\section{Conventions and statement}

Indices $a,b,c$ run over the right-handed Cartesian axes $x,y,z$. Repeated Cartesian indices are summed, and $\epsilon_{xyz}=+1$. A number added to a matrix stands for that multiple of the unit matrix. A spin one-half has angular momentum $\hbar\boldsymbol\sigma/2$, with
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\label{pauli}
\end{equation}
Let $\theta$ be a real angle and $\mathbf n$ a real unit vector that does not depend on $\theta$. Define
\begin{equation}
N = \mathbf n\cdot\boldsymbol\sigma, \qquad U(\theta) = \exp(-i\theta N/2).
\label{def}
\end{equation}
Since $N$ is Hermitian, $U$ is unitary and $U^\dagger(\theta)=U(-\theta)$. A constant Hamiltonian $\hbar WN/2$ has the propagator $U(Wt)$.

Rotations are active and follow the right-hand rule. Complete $\mathbf n$ to an orthonormal triad with $\mathbf e_1\times\mathbf e_2=\mathbf n$. The rotation $R$ by $\theta$ about $\mathbf n$ leaves $\mathbf n$ fixed and acts on the other two vectors as
\begin{equation}
R\mathbf e_1 = \mathbf e_1\cos\theta + \mathbf e_2\sin\theta, \qquad
R\mathbf e_2 = -\mathbf e_1\sin\theta + \mathbf e_2\cos\theta .
\label{triad}
\end{equation}
For a general vector $\mathbf v$, the part $\mathbf n(\mathbf n\cdot\mathbf v)$ is unchanged and the remainder turns towards $\mathbf n\times\mathbf v$. This gives Rodrigues' formula,
\begin{equation}
R\mathbf v = \mathbf v\cos\theta + (\mathbf n\times\mathbf v)\sin\theta + \mathbf n(\mathbf n\cdot\mathbf v)(1-\cos\theta).
\label{rod}
\end{equation}
For a vector of matrices, $(R\boldsymbol\sigma)_a=R_{ab}\sigma_b$. Thus $R$ acts on the Cartesian index, while $U$ acts on the spinor indices.

\paragraph{Result.}
\begin{align}
U(\theta) &= \cos\frac\theta2 - i\,\mathbf n\cdot\boldsymbol\sigma\,\sin\frac\theta2, \label{res1}\\
U^\dagger\boldsymbol\sigma U &= R\boldsymbol\sigma, \label{res2}\\
U(2\pi) &= -1, \qquad U(4\pi) = +1. \label{res3}
\end{align}
By \eqref{res2}, the map $|\psi\rangle\to U|\psi\rangle$ sends the polarisation $\langle\boldsymbol\sigma\rangle$ to $R\langle\boldsymbol\sigma\rangle$. For example, $\theta=\pi/2$ about $z$ takes a spin along $+x$ to a spin along $+y$.

\section{Route A: product rule and power series}

\paragraph{A1. Product rule.}
Multiplying the matrices \eqref{pauli} gives $\sigma_x^2=\sigma_y^2=\sigma_z^2=1$ and $\sigma_x\sigma_y=-\sigma_y\sigma_x=i\sigma_z$, with its cyclic permutations. In one formula,
\begin{equation}
\sigma_a\sigma_b = \delta_{ab} + i\epsilon_{abc}\sigma_c .
\label{prod}
\end{equation}
Contract with $n_an_b$. This factor is symmetric in $a$ and $b$, so the antisymmetric term drops out:
\begin{equation}
N^2 = \mathbf n\cdot\mathbf n = 1 .
\label{square}
\end{equation}
Hence every even power of $N$ is $1$ and every odd power is $N$.

\paragraph{A2. Summing the series.}
Put $\varphi=\theta/2$. The exponential series of a finite matrix converges absolutely, so even and odd terms may be collected separately. With $(-i)^{2l}=(-1)^l$,
\begin{align}
e^{-i\varphi N}
&= \sum_{l=0}^\infty \frac{(-1)^l\varphi^{2l}}{(2l)!}
 - iN\sum_{l=0}^\infty \frac{(-1)^l\varphi^{2l+1}}{(2l+1)!} \nonumber\\
&= \cos\varphi - iN\sin\varphi .
\end{align}
This is \eqref{res1}. Written out,
\begin{equation}
U = \begin{pmatrix}
\cos\varphi - in_z\sin\varphi & -(in_x+n_y)\sin\varphi\\
-(in_x-n_y)\sin\varphi & \cos\varphi + in_z\sin\varphi
\end{pmatrix}.
\end{equation}
Its determinant is $\cos^2\varphi+\mathbf n\cdot\mathbf n\,\sin^2\varphi=1$, so $U$ belongs to SU(2).

\paragraph{A3. Conjugation.}
Insert the closed form on both sides of $\sigma_a$ and multiply out:
\begin{equation}
U^\dagger\sigma_aU = \sigma_a\cos^2\varphi + i[N,\sigma_a]\sin\varphi\cos\varphi + N\sigma_aN\sin^2\varphi .
\label{expand}
\end{equation}
Two products are needed. Contracting \eqref{prod} with $\mathbf n$ on one index or the other gives
\begin{equation}
N\sigma_a = n_a - i(\mathbf n\times\boldsymbol\sigma)_a, \qquad
\sigma_aN = n_a + i(\mathbf n\times\boldsymbol\sigma)_a .
\end{equation}
Their difference and their sum are
\begin{equation}
[N,\sigma_a] = -2i(\mathbf n\times\boldsymbol\sigma)_a, \qquad
N\sigma_a + \sigma_aN = 2n_a .
\label{both}
\end{equation}
Multiply the second relation by $N$ from the right and use \eqref{square}. The result is $N\sigma_aN=2n_aN-\sigma_a$. Then \eqref{expand} becomes
\begin{align}
U^\dagger\sigma_aU ={}& \sigma_a(\cos^2\varphi-\sin^2\varphi)
 + 2(\mathbf n\times\boldsymbol\sigma)_a\sin\varphi\cos\varphi \nonumber\\
&+ 2n_a(\mathbf n\cdot\boldsymbol\sigma)\sin^2\varphi .
\end{align}
The double-angle formulas turn the three coefficients into $\cos\theta$, $\sin\theta$ and $1-\cos\theta$. The right side is therefore \eqref{rod} with $\boldsymbol\sigma$ in place of $\mathbf v$, which proves \eqref{res2}. Each of the two factors $U^\dagger$ and $U$ has supplied half of the angle.

\paragraph{A4. The sign.}
Increasing $\theta$ by $2\pi$ increases $\varphi$ by $\pi$ and reverses both $\cos\varphi$ and $\sin\varphi$. So, for every axis,
\begin{equation}
U(\theta+2\pi) = -U(\theta), \qquad R(\theta+2\pi) = R(\theta).
\label{period}
\end{equation}
With $U(0)=1$ this proves \eqref{res3}. The sign cancels in \eqref{res2}, because that expression contains $U$ twice.

\paragraph{A5. Two matrices for each rotation.}
Suppose that $U$ and $U'$ in SU(2) give the same $R$ in \eqref{res2}. Then $M=U'U^\dagger$ commutes with all three $\sigma_a$. The unit matrix and the Pauli matrices form a basis of the $2\times2$ matrices, so $M=w_0+\mathbf w\cdot\boldsymbol\sigma$ with complex coefficients. The commutator in \eqref{both} is linear in the vector, and so $\mathbf w\times\boldsymbol\sigma=0$. Linear independence of the $\sigma_a$ forces $\mathbf w=0$, and $\det M=1$ forces $w_0=\pm1$. Each rotation thus corresponds to the pair $\pm U$, and \eqref{period} shows that a full turn leads from one member to the other.

No choice of phases removes this sign. The half turns about $x$ and $z$ are the commuting matrices $\mathrm{diag}(1,-1,-1)$ and $\mathrm{diag}(-1,-1,1)$. Their spinor matrices are $U_x=-i\sigma_x$ and $U_z=-i\sigma_z$, for which
\begin{equation}
U_xU_zU_x^\dagger U_z^\dagger = \sigma_x\sigma_z\sigma_x\sigma_z = -1 .
\end{equation}
A phase factor attached to $U_x$ or $U_z$ cancels against its conjugate in this product. A single-valued representation of the rotations would give $+1$, so rephasing cannot produce one.

\section{Route B: commutators and the spectrum}

Start afresh from three Hermitian operators $J_a$ on a space of finite dimension, with
\begin{equation}
[J_a,J_b] = i\epsilon_{abc}J_c .
\label{lie}
\end{equation}
Take the space to be irreducible: no proper nonzero subspace is invariant under all three operators. The exponential $D(\theta)=\exp(-i\theta\,\mathbf n\cdot\mathbf J)$ is the unique solution of
\begin{equation}
\frac{dD}{d\theta} = -i(\mathbf n\cdot\mathbf J)D, \qquad D(0) = 1 .
\label{ode}
\end{equation}
The dimension is left open until step B5.

\paragraph{B1. Components along the triad.}
For numerical vectors $\mathbf u$ and $\mathbf v$, \eqref{lie} reads $[\mathbf u\cdot\mathbf J,\mathbf v\cdot\mathbf J]=i(\mathbf u\times\mathbf v)\cdot\mathbf J$. The components $J_1=\mathbf e_1\cdot\mathbf J$, $J_2=\mathbf e_2\cdot\mathbf J$ and $J_3=\mathbf n\cdot\mathbf J$ therefore obey the same cyclic relations as $J_x,J_y,J_z$. For $J_\pm=J_1\pm iJ_2$ it follows that
\begin{equation}
[J_3,J_\pm] = \pm J_\pm, \qquad [J_+,J_-] = 2J_3 .
\label{ladder}
\end{equation}

\paragraph{B2. Rotation from an equation of motion.}
Differentiate $D^\dagger J_\pm D$, using \eqref{ode} and its adjoint:
\begin{equation}
\frac{d}{d\theta}\,D^\dagger J_\pm D = iD^\dagger[J_3,J_\pm]D = \pm i\,D^\dagger J_\pm D .
\end{equation}
Each matrix element obeys a scalar linear equation, with its initial value taken from $J_\pm$. Also, $J_3$ commutes with $D$. Hence
\begin{equation}
D^\dagger J_\pm D = e^{\pm i\theta}J_\pm, \qquad D^\dagger J_3D = J_3 .
\end{equation}
The sum and difference of the two ladder relations give
\begin{equation}
D^\dagger J_1D = J_1\cos\theta - J_2\sin\theta, \qquad
D^\dagger J_2D = J_1\sin\theta + J_2\cos\theta .
\end{equation}
Insert these in $\mathbf J=\mathbf e_1J_1+\mathbf e_2J_2+\mathbf nJ_3$ and collect the coefficients of $J_1$ and $J_2$. They are the rotated vectors \eqref{triad}, so
\begin{equation}
D^\dagger\mathbf JD = (R\mathbf e_1)J_1 + (R\mathbf e_2)J_2 + \mathbf nJ_3 = R\mathbf J .
\label{vector}
\end{equation}
The rotation law has been obtained without a closed form for $D$.

\paragraph{B3. Spectrum of the generator.}
The Hermitian operator $J_3$ has a largest eigenvalue $j$; let $v_0$ be an eigenvector for it. By \eqref{ladder}, $J_\pm$ either shifts an eigenvalue by $\pm1$ or annihilates the eigenvector. Since $j$ is the largest, $J_+v_0=0$. Define $v_k=J_-^kv_0$. Then
\begin{equation}
J_3v_k = (j-k)v_k, \qquad J_+v_k = k(2j-k+1)v_{k-1},
\label{chain}
\end{equation}
with $v_{-1}=0$. The second relation follows by induction. It holds for $k=0$, and if it holds for $k$, then
\begin{align}
J_+v_{k+1} &= (J_-J_+ + 2J_3)v_k \nonumber\\
&= [k(2j-k+1) + 2(j-k)]v_k = (k+1)(2j-k)v_k .
\end{align}
Nonzero vectors $v_k$ have different eigenvalues and are linearly independent. In finite dimension the chain must end: there is an integer $r\ge0$ with $v_r\ne0$ and $v_{r+1}=0$. Applying $J_+$ to $v_{r+1}$ gives $(r+1)(2j-r)=0$. Thus $2j=r$ is a non-negative integer.

The span of $v_0,\dots,v_r$ is invariant under $J_3$ and $J_\pm$, so by irreducibility it is the whole space. The dimension is $2j+1$, and the eigenvalues of $J_3$ are
\begin{equation}
m = j,\ j-1,\ \dots,\ -j ,
\end{equation}
each occurring once. Because the dimension fixes $j$, this spectrum is the same for every axis.

\paragraph{B4. The exponential for spin $j$.}
On the eigenvector with eigenvalue $m$, \eqref{ode} is a scalar equation with solution $e^{-im\theta}$. In terms of the projectors $P_m$ on these eigenvectors,
\begin{equation}
D(\theta) = \sum_{m=-j}^{j} e^{-im\theta}P_m, \qquad
P_m = \prod_{m'\ne m}\frac{J_3-m'}{m-m'} .
\label{spectral}
\end{equation}
The product is the projector because it equals one on the eigenvector $m$ and zero on each of the others. All $m$ differ from $j$ by integers. At $\theta=2\pi$ every phase is therefore $e^{-2\pi ij}=(-1)^{2j}$, and the projectors sum to one:
\begin{equation}
D(2\pi) = (-1)^{2j}, \qquad D(4\pi) = 1 .
\label{sign}
\end{equation}
A full turn reverses the states of half-integer spin and restores those of integer spin.

\paragraph{B5. Spin one-half.}
The matrices $J_a=\sigma_a/2$ from \eqref{pauli} are Hermitian and satisfy \eqref{lie}. They act irreducibly, since $\sigma_x$ and $\sigma_z$ have no common eigenvector. The dimension is two, so $j=1/2$, $J_3=N/2$ and $D=U$. The projectors in \eqref{spectral} are $P_{\pm1/2}=(1\pm N)/2$, and
\begin{equation}
U = e^{-i\theta/2}\,\frac{1+N}{2} + e^{i\theta/2}\,\frac{1-N}{2}
 = \cos\frac\theta2 - iN\sin\frac\theta2 .
\end{equation}
This is \eqref{res1}. Equation \eqref{vector}, multiplied by two, is \eqref{res2}. Equation \eqref{sign} at $j=1/2$ is \eqref{res3}. On this route the half angle is the eigenvalue $m=\pm1/2$ multiplying $\theta$.

\section{What each route assumes}

\paragraph{Route A.}
The premises are the product rule \eqref{prod}, the normalisation $\mathbf n\cdot\mathbf n=1$ and the power series of the exponential. No eigenvalue or eigenvector enters. The closed form and the sign need just $N^2=1$, which comes from the symmetric part of the product rule. The rotation law needs the antisymmetric part as well, since that supplies the term $\mathbf n\times\boldsymbol\sigma$ and with it the sense of rotation.

Hermiticity serves to identify $U(-\theta)$ with $U^\dagger$. With $U(-\theta)$ written in place of $U^\dagger$, the algebra of A2 and A3 also holds for complex $\theta$ and for complex $\mathbf n$ with $\mathbf n\cdot\mathbf n=1$.

The premise $N^2=1$ singles out spin one-half. By B3, the operator $(2\,\mathbf n\cdot\mathbf J)^2$ of spin $j$ has the eigenvalue $4j^2$, which differs from one for every other $j$.

\paragraph{Route B.}
The premises are the commutators \eqref{lie}, Hermiticity, finite dimension, irreducibility and uniqueness of the solution of a linear differential equation. No anticommutator enters; $N^2=1$ is here a consequence of the spectrum. Step B2 uses neither irreducibility nor the value of $j$. Finite dimension ends the chain in B3 and so makes $2j$ an integer. Irreducibility selects a single $j$.

The rotation law does not by itself fix the sign. For $j=1$, the projectors $P_{\pm1}=J_3(J_3\pm1)/2$ and $P_0=1-J_3^2$ give
\begin{equation}
D(\theta) = 1 - iJ_3\sin\theta + J_3^2(\cos\theta-1).
\end{equation}
This operator obeys \eqref{vector} with the same $R$ as spin one-half, yet $D(2\pi)=+1$.

Irreducibility can be dropped. For Hermitian $J_a$, the orthogonal complement of an invariant subspace is invariant. The space then splits into irreducible blocks, and \eqref{sign} holds in each with its own $j$.

\paragraph{Both routes.}
The axis is fixed, and the generator $N/2$ is traceless. Adding a constant $\hbar\omega_0$ to the Hamiltonian $\hbar WN/2$ multiplies the propagator by $e^{-i\omega_0t}$. A factor common to the whole state, including $-1$, cancels from every expectation value. To enter a probability, the sign must multiply one part of a superposition and not another. A rotation conditional on a second spin provides this.

\section{Conditional $2\pi$ pulse on the $^{31}$P donor in silicon}

\paragraph{Model.}
Represent the donor by an electron spin one-half, $\mathbf S=\boldsymbol\sigma/2$, and a nuclear spin one-half, $\mathbf I$, both in units of $\hbar$. The nuclear states with $I_z=\pm1/2$ are $|{\Uparrow}\rangle$ and $|{\Downarrow}\rangle$, with projectors $\Pi_\Uparrow$ and $\Pi_\Downarrow$. The premises are as follows. A static field lies along $z$. The hyperfine coupling is taken to be longitudinal, with strength $A>0$. The drive is circularly polarised, has constant amplitude during the pulse and couples to the electron alone. The evolution is unitary. Then
\begin{equation}
H/\hbar = \omega_eS_z - \omega_nI_z + AS_zI_z + \Omega(S_x\cos\omega t + S_y\sin\omega t),
\end{equation}
where $\omega_e$, $\omega_n$, $A$, $\Omega$ and $\omega$ are angular frequencies. The electron resonance lies at $\omega_e+A/2$ for $\Uparrow$ and at $\omega_e-A/2$ for $\Downarrow$.

\paragraph{Rotating frame.}
Write $|\psi\rangle=V|\psi'\rangle$ with $V=e^{-i\omega tS_z}e^{i\omega_ntI_z}$. The new Hamiltonian is $H'=V^\dagger HV-i\hbar V^\dagger\dot V$. By \eqref{res2} with axis $z$ and angle $\omega t$, the drive term becomes $\Omega S_x$. Tune the drive to $\omega=\omega_e+A/2$. Then
\begin{equation}
H'/\hbar = \Omega S_x\,\Pi_\Uparrow + (\Omega S_x - AS_z)\,\Pi_\Downarrow .
\end{equation}
Each nuclear block has a constant traceless generator, so \eqref{res1} applies to each. The propagator is $T=U_\Uparrow\Pi_\Uparrow+U_\Downarrow\Pi_\Downarrow$, with $W=\sqrt{\Omega^2+A^2}$ and
\begin{align}
U_\Uparrow(t) &= \cos\frac{\Omega t}{2} - i\sigma_x\sin\frac{\Omega t}{2}, \\
U_\Downarrow(t) &= \cos\frac{Wt}{2} - i\,\frac{\Omega\sigma_x-A\sigma_z}{W}\sin\frac{Wt}{2}.
\end{align}

\paragraph{Closing both rotations.}
A pulse of length $\tau=2\pi/\Omega$ gives $U_\Uparrow=-1$. In the detuned block it flips the electron with probability $(\Omega/W)^2\sin^2(W\tau/2)$. This vanishes if $W\tau=2\pi q$ with integer $q$, where $q\ge2$ because $W>\Omega$. Solving for the drive,
\begin{equation}
\Omega = \frac{A}{\sqrt{q^2-1}}, \qquad \tau = \frac{2\pi\sqrt{q^2-1}}{A}, \qquad U_\Downarrow(\tau) = (-1)^q .
\label{closed}
\end{equation}
For $q=2$ the same pulse is a $2\pi$ rotation in one block and a $4\pi$ rotation in the other, so $T=-\Pi_\Uparrow+\Pi_\Downarrow$.

\paragraph{Reference evolution.}
The hyperfine coupling produces a phase even without a drive. For $\Omega=0$ the propagator is $T_0=\Pi_\Uparrow+e^{iAt\sigma_z/2}\Pi_\Downarrow$. Define the effect of a pulse lasting $p$ whole periods $\tau$ as $G_p=T_0^\dagger(p\tau)T(p\tau)$. The frame transformation $V$ cancels in this product. In the detuned block, use $A\tau/2=\pi\sqrt{q^2-1}$ and $(-1)^{pq}=e^{i\pi pq\sigma_z}$ to find
\begin{equation}
G_p = (-1)^p\,\Pi_\Uparrow + e^{ip\delta\sigma_z}\,\Pi_\Downarrow, \qquad
\delta = \pi\left(q-\sqrt{q^2-1}\right).
\label{gate}
\end{equation}
The factor $(-1)^p$ is the spinor sign \eqref{res3}. It is independent of the drive strength and of the electron state. The phase $\delta$ from the detuned block depends on $q$ and enters with opposite signs for the two electron states.

Since $\delta=\pi/(q+\sqrt{q^2-1})<\pi/q$, it tends to zero for large $q$. In that limit
\begin{equation}
G_1 \to -\Pi_\Uparrow + \Pi_\Downarrow = -i\,e^{-i\pi I_z},
\end{equation}
where the last form is \eqref{res1} for the nuclear spin. Up to a common phase, a conditional full turn of the electron is then a half turn of the nucleus about $z$.

\paragraph{The sign as a probability.}
Prepare the electron in an eigenstate $|s\rangle$ of $\sigma_z$, with $s=\pm1$, and the nucleus in an equal superposition:
\begin{equation}
|\psi_0\rangle = |s\rangle\,\frac{|{\Uparrow}\rangle+|{\Downarrow}\rangle}{\sqrt2}.
\end{equation}
By \eqref{gate} the electron ends in $|s\rangle$, with or without the pulse. The probability of finding the nucleus in the state that it would have reached without the pulse is
\begin{equation}
F_p = |\langle\psi_0|G_p|\psi_0\rangle|^2
 = \tfrac14\left|(-1)^p+e^{isp\delta}\right|^2
 = \tfrac12\left[1+(-1)^p\cos p\delta\right].
\end{equation}
For the $2\pi$ and $4\pi$ pulses this gives
\begin{equation}
F_1 = \sin^2(\delta/2), \qquad F_2 = \cos^2\delta .
\label{prob}
\end{equation}
As $q$ grows, $F_1$ tends to zero and $F_2$ tends to one.

The $2\pi$ pulse is compared with the $4\pi$ pulse in the figure, which shows $F_1$ and $F_2$ from \eqref{prob} against $q$; the curves are continuous, but only integer $q$ closes both rotations. At $q=2$ the phase $\delta$ from the detuned block partly hides the spinor sign, with $F_1=0.17$ and $F_2=0.44$. By $q=5$ the two have separated to 0.025 and 0.903, and $F_2$ is the slower to reach its limit because the longer pulse collects $\delta$ twice.

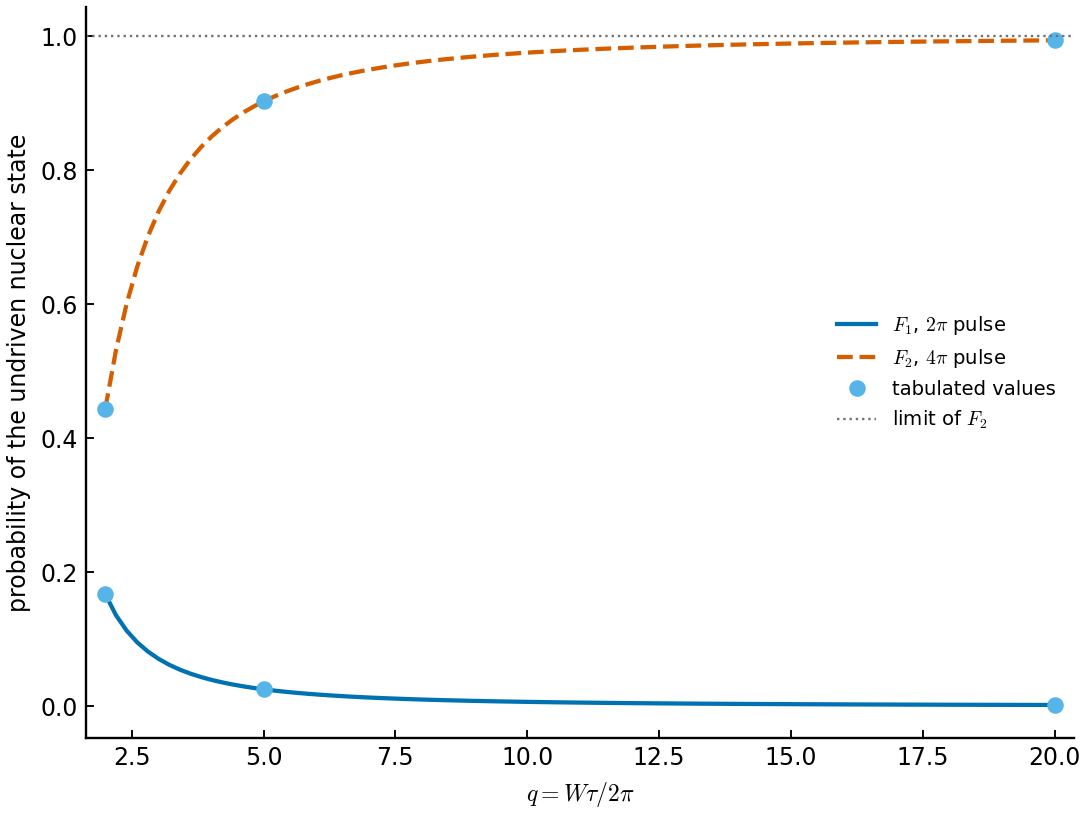

\paragraph{Numbers.}
Take an assumed coupling $A/2\pi$ of 100 MHz. Equations \eqref{closed}, \eqref{gate} and \eqref{prob} then give the following values, which belong to the model. The last three columns depend on $q$ and not on $A$.

\begin{center}
\begin{tabular}{cccccc}
$q$ & $\Omega/2\pi$ (MHz) & $\tau$ (ns) & $\delta$ (rad) & $F_1$ & $F_2$\\
\hline
2 & 57.7 & 17.3 & 0.842 & 0.1669 & 0.4437\\
5 & 20.4 & 49.0 & 0.317 & 0.0250 & 0.9026\\
20 & 5.01 & 200 & 0.0786 & 0.0015 & 0.9938
\end{tabular}
\end{center}

In the last row, a pulse of 200 ns restores the electron polarisation and leaves the nucleus orthogonal to its undriven state with probability 0.9985. A pulse of 399 ns turns the resonant electron through $4\pi$ and returns the nucleus to its undriven state with probability 0.9938.